\section*{Sleep-transistor width for a prescribed delay penalty}

\subsection*{Question}

A logic block is supplied at voltage $V$ and returns its current to ground through an n-channel sleep transistor, the footer. The node between block and footer is the virtual ground. While the block works, the current $I$ through the footer raises this node to a voltage $V_x$, and the block slows down.

\begin{itemize}
\item[(a)] Find how the delay of the block depends on $V_x$.
\item[(b)] Find the drop $V_x$ that costs a fraction $s$ of the speed.
\item[(c)] Find the current of the footer at this drop.
\item[(d)] Deduce the required ratio $W/L$ of the footer, and its form for small $V_x$.
\item[(e)] Show that a narrower footer misses the prescription and a wider one meets it.
\item[(f)] Evaluate the width for an adder that draws 1 mA at 1.0 V and may lose 5\,\% of its speed.
\end{itemize}

\subsection*{Premises and conventions}

All voltages are measured from true ground. The threshold voltage is $V_L$ for the logic transistors and $V_H$ for the footer. Two abbreviations are used throughout:
\begin{equation}
U_L = V - V_L , \qquad U_H = V - V_H ,
\label{eq:over}
\end{equation}
both positive. The model rests on four premises.

\begin{enumerate}
\item \emph{Timing.} The delay of the block is the sum of the delays of the gates that discharge one after another along its timed path. The output of gate $j$ has a constant capacitance $C_j$ and starts at $V$. The delay of the gate ends when this output reaches $V/2$.
\item \emph{Logic current.} The conducting pull-down transistor of gate $j$ has its gate at $V$ and its source at the virtual ground. Down to an output voltage of $V/2$ it carries the saturated current $i_j = k_j (V - V_x - V_L)$. This current is linear in the overdrive, as for carriers that move at a fixed saturation velocity. The constants $k_j$ and $V_L$ do not depend on $V_x$.
\item \emph{Block current.} The transistors that conduct at any instant have a constant combined strength $K$, so the block delivers the steady current $I = K(V - V_x - V_L)$ to the virtual ground. The voltage $V_x$ is then steady as well, no charge collects on the node, and the footer carries the same current $I$.
\item \emph{Footer.} The footer has its gate at $V$, its source at ground and its drain at $V_x$, with $V_x < U_H$. Its channel has width $W$, length $L$, constant mobility $\mu$ and gate capacitance $C_{ox}$ per unit area. The gradual-channel description holds, the current is a drift current, and $V_H$ is the same all along the channel.
\end{enumerate}

The speed of the block is the reciprocal of its delay. The speed loss $s$, with $0<s<1$, is the fraction by which the speed falls below its value at $V_x=0$. The current $I$ is the one that flows while the virtual ground stands at $V_x$.

\subsection*{Solution to (a): delay against virtual-ground voltage}

The pull-down transistor removes charge from the output node, whose voltage $v$ obeys
\begin{equation}
C_j \frac{dv}{dt} = - i_j = - k_j (U_L - V_x) .
\label{eq:node}
\end{equation}
The right-hand side does not depend on $v$. Separating the variables and integrating from $v=V$ down to $v=V/2$ gives the delay of one gate:
\begin{equation}
t_j = \int_{V/2}^{V} \frac{C_j\, dv}{k_j (U_L - V_x)} = \frac{C_j V}{2 k_j (U_L - V_x)} .
\label{eq:tj}
\end{equation}
All gates of the path share the same virtual ground, so the factor $1/(U_L-V_x)$ is common to all terms of the sum:
\begin{equation}
t(V_x) = \sum_j t_j = \frac{A}{U_L - V_x} , \qquad A = \frac{V}{2} \sum_j \frac{C_j}{k_j} .
\label{eq:delay}
\end{equation}
The constant $A$ does not contain $V_x$. The delay is therefore proportional to $1/(V - V_L - V_x)$.

\subsection*{Solution to (b): the permitted drop}

The ratio of the speeds with and without the drop follows from (\ref{eq:delay}), and $A$ cancels:
\begin{equation}
\frac{1/t(V_x)}{1/t(0)} = \frac{U_L - V_x}{U_L} = 1 - \frac{V_x}{U_L} .
\label{eq:speed}
\end{equation}
By definition this ratio equals $1-s$. Hence
\begin{equation}
V_x = s\, U_L = s\,(V - V_L) .
\label{eq:drop}
\end{equation}
No expansion in $s$ was needed.

The prescription may instead be stated as a delay penalty $d$, the fractional increase of the delay. Since the delay is the reciprocal of the speed,
\begin{equation}
1 + d = \frac{t(V_x)}{t(0)} = \frac{1}{1-s} , \qquad d = \frac{s}{1-s} , \qquad s = \frac{d}{1+d} .
\label{eq:penalty}
\end{equation}
A given penalty $d$ is thus first converted to $s$ and then inserted in (\ref{eq:drop}).

\subsection*{Solution to (c): current of the footer}

Let $z$ run along the channel from the source at $z=0$ to the drain at $z=L$, and let $\phi(z)$ be the channel potential, with $\phi(0)=0$ and $\phi(L)=V_x$. The mobile charge per unit area has the magnitude $C_{ox}(V - V_H - \phi) = C_{ox}(U_H - \phi)$. It is positive everywhere in the channel because $\phi \le V_x < U_H$. The drift velocity has the magnitude $\mu\, d\phi/dz$. The current from drain to source is the product of width, charge per area and velocity:
\begin{equation}
I = \mu\, C_{ox} W\, (U_H - \phi)\, \frac{d\phi}{dz} .
\label{eq:drift}
\end{equation}
In the steady state $I$ is the same at every $z$. Integrating both sides over the length of the channel gives
\begin{equation}
I L = \mu\, C_{ox} W \int_0^{V_x} (U_H - \phi)\, d\phi = \mu\, C_{ox} W \left( U_H V_x - \frac{V_x^2}{2} \right) ,
\label{eq:int}
\end{equation}
and division by $L$ yields
\begin{equation}
I = \mu\, C_{ox} \frac{W}{L}\, V_x \left( U_H - \frac{V_x}{2} \right) .
\label{eq:linear}
\end{equation}

\subsection*{Solution to (d): the required width}

Solving (\ref{eq:linear}) for $W/L$ and inserting the drop (\ref{eq:drop}) gives
\begin{equation}
\frac{W}{L} = \frac{I}{\mu\, C_{ox}\, s\, U_L \left( U_H - \frac{1}{2} s\, U_L \right)} , \qquad s\,U_L < U_H .
\label{eq:full}
\end{equation}
This is the width under the four premises, without an assumption that $V_x$ is small. To see what a small drop does, define
\begin{equation}
\varepsilon = \frac{V_x}{2 U_H} = \frac{s\,(V - V_L)}{2\,(V - V_H)} .
\label{eq:eps}
\end{equation}
The bracket in (\ref{eq:full}) is then $U_H(1-\varepsilon)$. For $\varepsilon \ll 1$ it is replaced by $U_H$, and the small-drop result is
\begin{equation}
\left( \frac{W}{L} \right)_{0} = \frac{I}{s\, \mu\, C_{ox}\, (V - V_L)(V - V_H)} .
\label{eq:small}
\end{equation}
Dividing (\ref{eq:small}) by (\ref{eq:full}) shows what the replacement costs:
\begin{equation}
\frac{(W/L)_0}{W/L} = 1 - \varepsilon .
\label{eq:ratio}
\end{equation}
The small-drop formula falls short of the full width by the fraction $\varepsilon$ of that width.

\emph{If the current is specified with the block on true ground.} Let $I_0$ be the current at $V_x=0$. Premise 3 gives $I_0 = K U_L$ and $I = K(U_L - sU_L) = (1-s) I_0$. Since $(1-s)/s = 1/d$ by (\ref{eq:penalty}), the small-drop result becomes
\begin{equation}
\left( \frac{W}{L} \right)_{0} = \frac{I_0}{d\, \mu\, C_{ox}\, (V - V_L)(V - V_H)} .
\label{eq:hard}
\end{equation}
The form of (\ref{eq:small}) thus persists when the pair $(I, s)$ is exchanged for the pair $(I_0, d)$. A mixed pair would give a wrong factor $1-s$ or $1/(1-s)$.

\subsection*{Solution to (e): the width is the least that suffices}

For a footer of any given $W/L$, the virtual ground settles where the footer current equals the block current. Define the difference of the two,
\begin{equation}
g(V_x) = \mu\, C_{ox} \frac{W}{L} \left( U_H V_x - \frac{V_x^2}{2} \right) - K (U_L - V_x) .
\label{eq:g}
\end{equation}
The operating point is a zero of $g$. For $0 \le V_x < U_H$ the slope is
\begin{equation}
\frac{dg}{dV_x} = \mu\, C_{ox} \frac{W}{L} (U_H - V_x) + K > 0 ,
\label{eq:slope}
\end{equation}
so $g$ has at most one zero in this range. With the width (\ref{eq:full}) the zero lies at $V_x = sU_L$, because the footer current there was set equal to the block current.

Now hold $K$ fixed and change $W$. The bracket multiplying $W/L$ in (\ref{eq:g}) is positive at $V_x = sU_L$.
\begin{itemize}
\item With a wider footer, $g(sU_L) > 0$, while $g(0) = -K U_L < 0$. The zero moves to a smaller $V_x$, and by (\ref{eq:speed}) the speed loss is below $s$.
\item With a narrower footer, $g(sU_L) < 0$. Since $g$ increases, there is no zero at or below $sU_L$. An operating point in the linear region then has a speed loss above $s$.
\end{itemize}
Equation (\ref{eq:full}) therefore gives the least width that meets the prescription with the footer in its linear region. By (\ref{eq:ratio}) the small-drop width is narrower, so it leads to a loss somewhat above $s$. Part (f) evaluates this excess.

\subsection*{Solution to (f): the adder}

\emph{Data.} The given values are $V =$ 1.0 V, $I =$ 1 mA and $s =$ 5\,\%. The current is read as the one through the footer while the adder works. The transistors belong to a model technology with these assumed parameters: $V_L =$ 0.3 V, $V_H =$ 0.5 V, $\mu =$ 250 cm$^2$/(V\,s), $C_{ox} =$ 0.015 F/m$^2$ and $L =$ 100 nm. The widths below are those of this model.

\emph{Drop.} The overdrives are $U_L =$ 0.700 V and $U_H =$ 0.500 V. Equation (\ref{eq:drop}) gives
\begin{equation}
V_x = s\,U_L = 35\ \mathrm{mV} .
\label{eq:nvx}
\end{equation}
This is below $U_H$, so the footer is in its linear region as premised. The speed loss corresponds to a delay penalty $d =$ 5.26\,\%.

\emph{Small-drop width.} With $\mu C_{ox} =$ 0.375 mA/V$^2$, equation (\ref{eq:small}) gives
\begin{equation}
\left( \frac{W}{L} \right)_0 = 152 , \qquad W_0 = 15.2\ \mu\mathrm{m} .
\label{eq:nsmall}
\end{equation}

\emph{Full width.} Equation (\ref{eq:eps}) gives $\varepsilon =$ 3.50\,\%. Dividing the small-drop width by $1-\varepsilon$ yields
\begin{equation}
\frac{W}{L} = 158 , \qquad W = 15.8\ \mu\mathrm{m} .
\label{eq:nfull}
\end{equation}

\emph{Check of the operating point.} Let $y = V_x/U_L$ be the speed loss that a footer of given $W/L$ produces. The design current fixes the strength of the block, $K = I/[(1-s)U_L]$. Setting $g=0$ in (\ref{eq:g}) and dividing by $I$ gives
\begin{equation}
\frac{\mu\, C_{ox}\, U_L U_H}{I}\, \frac{W}{L} \left( y - \frac{U_L}{2U_H}\, y^2 \right) = \frac{1-y}{1-s} .
\label{eq:check}
\end{equation}
For the full width the root in the linear region is $y =$ 5\,\%, which is the prescribed loss. For the small-drop width it is $y =$ 5.18\,\%, slightly more than prescribed, as part (e) requires.

Solving (\ref{eq:check}) for other footer widths gives the plotted speed loss $y$ of the adder against $W$, with $V =$ 1.0 V, $L =$ 100 nm and the block strength $K$ held fixed. The curve falls as the footer widens and crosses the prescribed 5\,\% at the full width of 15.8 $\mu$m. Narrower footers lie above the prescribed loss and wider ones below it.

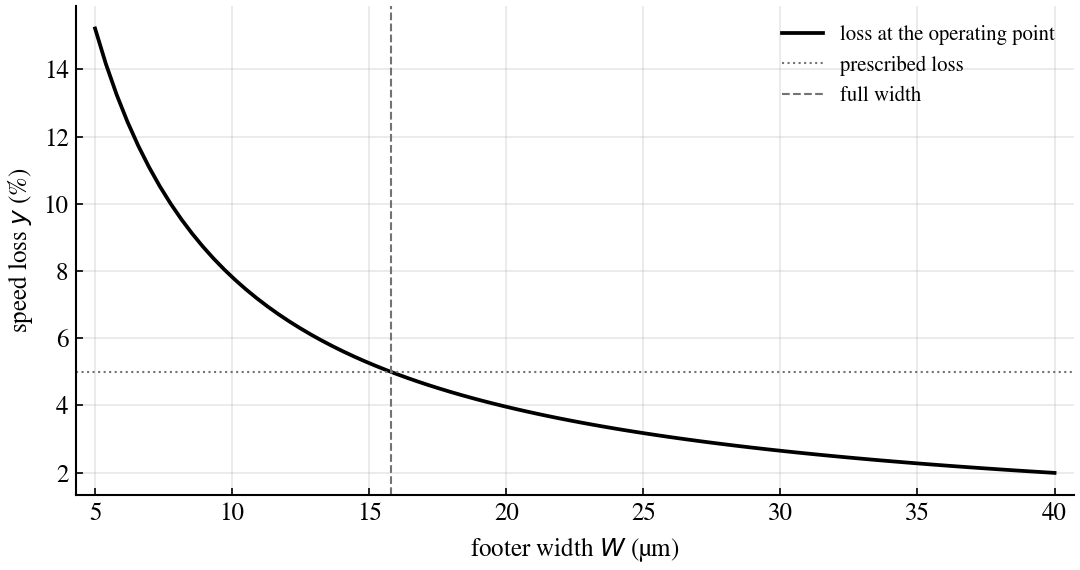

\emph{Answer.} In the model technology the footer of the adder needs a width of 15.8 $\mu$m at a channel length of 100 nm. The small-drop formula (\ref{eq:small}) gives 15.2 $\mu$m.